\section*{Office hours: must the islands be hemispheres?}

\textbf{Student:} You give the mean thickness at which a seed layer first connects, and every island in the derivation is a hemisphere. Why should copper on tantalum nitride meet the barrier at $90^\circ$?

\textbf{Lecturer:} That is a premise, so let us drop it and keep the others. Nuclei sit at random, independent positions with density $N$ and start together. Their bases are discs of equal radius $a$, and overlapping islands keep their shapes, so the film surface is their upper envelope. Mean thickness $\bar h$ is solid volume per substrate area, bare patches included. Write $s=\sqrt{\pi N}$.

\textbf{Student:} And where does the hemisphere come in?

\textbf{Lecturer:} In one inequality. A hemisphere rises above height $z$ at distance $r$ from its nucleus if $r^2<a^2-z^2$. The film at a point is higher than $z$ unless the disc of that radius around the point holds no nucleus. The Poisson law gives an empty disc the probability $e^{-s^2(a^2-z^2)}$, so
\begin{equation}
\bar h_0=\int_0^a\left[1-e^{-s^2(a^2-z^2)}\right]dz
=a-\frac{D(sa)}{s},\qquad
D(x)=e^{-x^2}\int_0^x e^{t^2}\,dt ,
\end{equation}
where $D$ is the Dawson integral.

\textbf{Student:} Then a different contact angle spoils everything, including the percolation threshold.

\textbf{Lecturer:} Not the threshold. Let the islands be spherical caps with contact angle $\theta\le 90^\circ$, measured through the solid. Such a cap is widest at its base, so two caps meet if and only if their base discs meet. Connection is still a problem of equal random discs, with covered fraction
\begin{equation}
\Theta=1-e^{-s^2a^2}.
\end{equation}
Taking the disc threshold as $\Theta_c=0.676$, the critical base radius is
\begin{equation}
a_c=\frac{x_c}{s},\qquad x_c=\sqrt{-\ln(1-\Theta_c)},
\end{equation}
whatever $\theta$ is.

\textbf{Student:} But a flatter cap holds less metal on the same base.

\textbf{Lecturer:} Yes, and that is the correction. The sphere has radius $a/\sin\theta$, and its centre lies $\kappa a$ below the substrate surface, with $\kappa=\cot\theta$. The inequality becomes
\begin{equation}
r^2<\frac{a^2}{\sin^2\theta}-(z+\kappa a)^2=a^2-z^2-2\kappa a z .
\end{equation}
The cap height is $H=a\tan(\theta/2)$, and therefore
\begin{equation}
\bar h=\int_0^{H}\left[1-e^{-s^2(a^2-z^2-2\kappa a z)}\right]dz .
\end{equation}

\textbf{Student:} Both the integrand and the upper limit depend on $\kappa$. Do you keep both?

\textbf{Lecturer:} Both are differentiated, but the integrand vanishes at $z=H$, so the moving limit adds nothing to the first derivative. At $\kappa=0$ and fixed $a$,
\begin{equation}
\left.\frac{d\bar h}{d\kappa}\right|_{0}
=-\int_0^a 2s^2az\,e^{-s^2(a^2-z^2)}\,dz=-a\Theta .
\end{equation}
Hence, as $\theta$ approaches $90^\circ$ from below,
\begin{equation}
\bar h=a-\frac{D(sa)}{s}-a\,\Theta\cot\theta+O(\cot^2\theta).
\end{equation}

\textbf{Student:} Why should the coverage appear?

\textbf{Lecturer:} The cap profile is $\sqrt{a^2(1+\kappa^2)-r^2}-\kappa a$. At fixed $r<a$ its first-order change is $-\kappa a$, independent of $r$. Covered points drop by that amount, bare points stay at zero, and the average is $-\kappa a\Theta$.

\textbf{Student:} Now give me numbers, not symbols.

\textbf{Lecturer:} Take a model copper seed on tantalum nitride with 10¹¹ nuclei per cm$^2$ and an assumed contact angle of 80$^\circ$. The critical base radius is 18.9 nm. Hemispheres give $\bar h_0=0.299/\sqrt N$, which is 9.45 nm. The first correction is −2.26 nm, or 23.9 per cent of $\bar h_0$ in magnitude.

\textbf{Student:} With a shift like that, why should I trust a linear term?

\textbf{Lecturer:} Check it against the full integral. Substituting $w=z+\kappa a$ gives
\begin{equation}
\bar h=a\tan\frac{\theta}{2}-\frac{1}{s}\left[D\!\left(\frac{sa}{\sin\theta}\right)-e^{-s^2a^2}D(sa\cot\theta)\right].
\end{equation}
At threshold this is 7.50 nm, against 7.20 nm from the linear formula. The complete change is −1.95 nm, so the linear term has the right sign and overshoots in magnitude.

The plot below shows both results at threshold against the contact angle, with the density held at 10¹¹ nuclei per cm$^2$ and the covered fraction at 0.676. The two curves leave the hemisphere value with the same slope, then separate as the islands flatten, and the linear formula falls increasingly below the full integral.

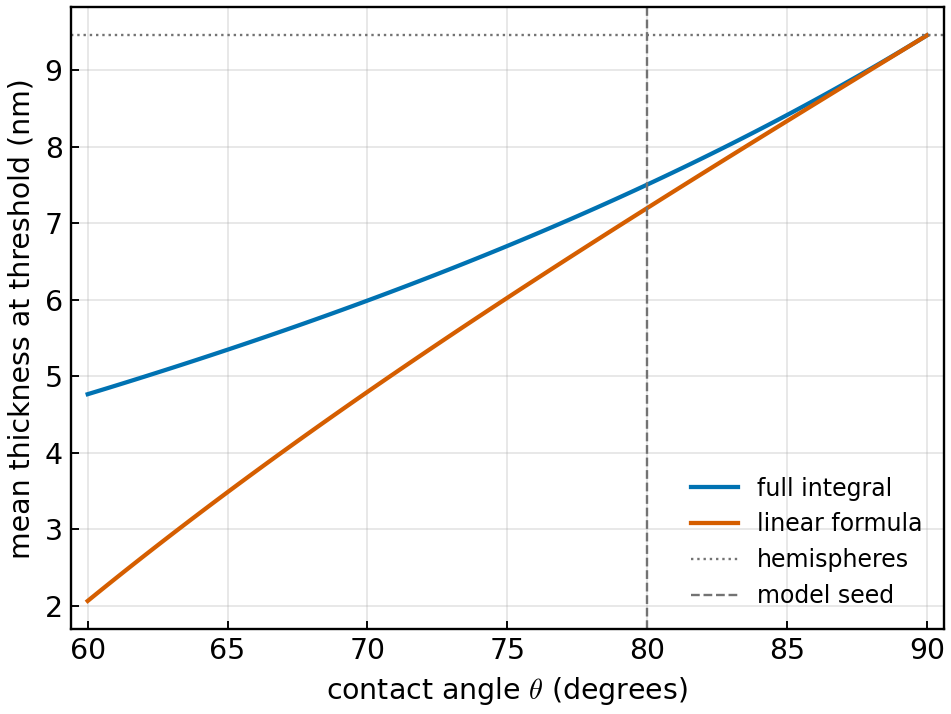

\textbf{Student:} Then I will ask for denser nuclei and make the problem go away.

\textbf{Lecturer:} The nanometres shrink, but the percentage stays. At threshold
\begin{equation}
\frac{\bar h-\bar h_0}{\bar h_0}
=-\frac{x_c\Theta_c\cot\theta}{x_c-D(x_c)}+O(\cot^2\theta),
\end{equation}
and $N$ has cancelled. Within this model, more nuclei lower the connection thickness as $1/\sqrt N$, while the relative error of assuming hemispheres is set by the contact angle.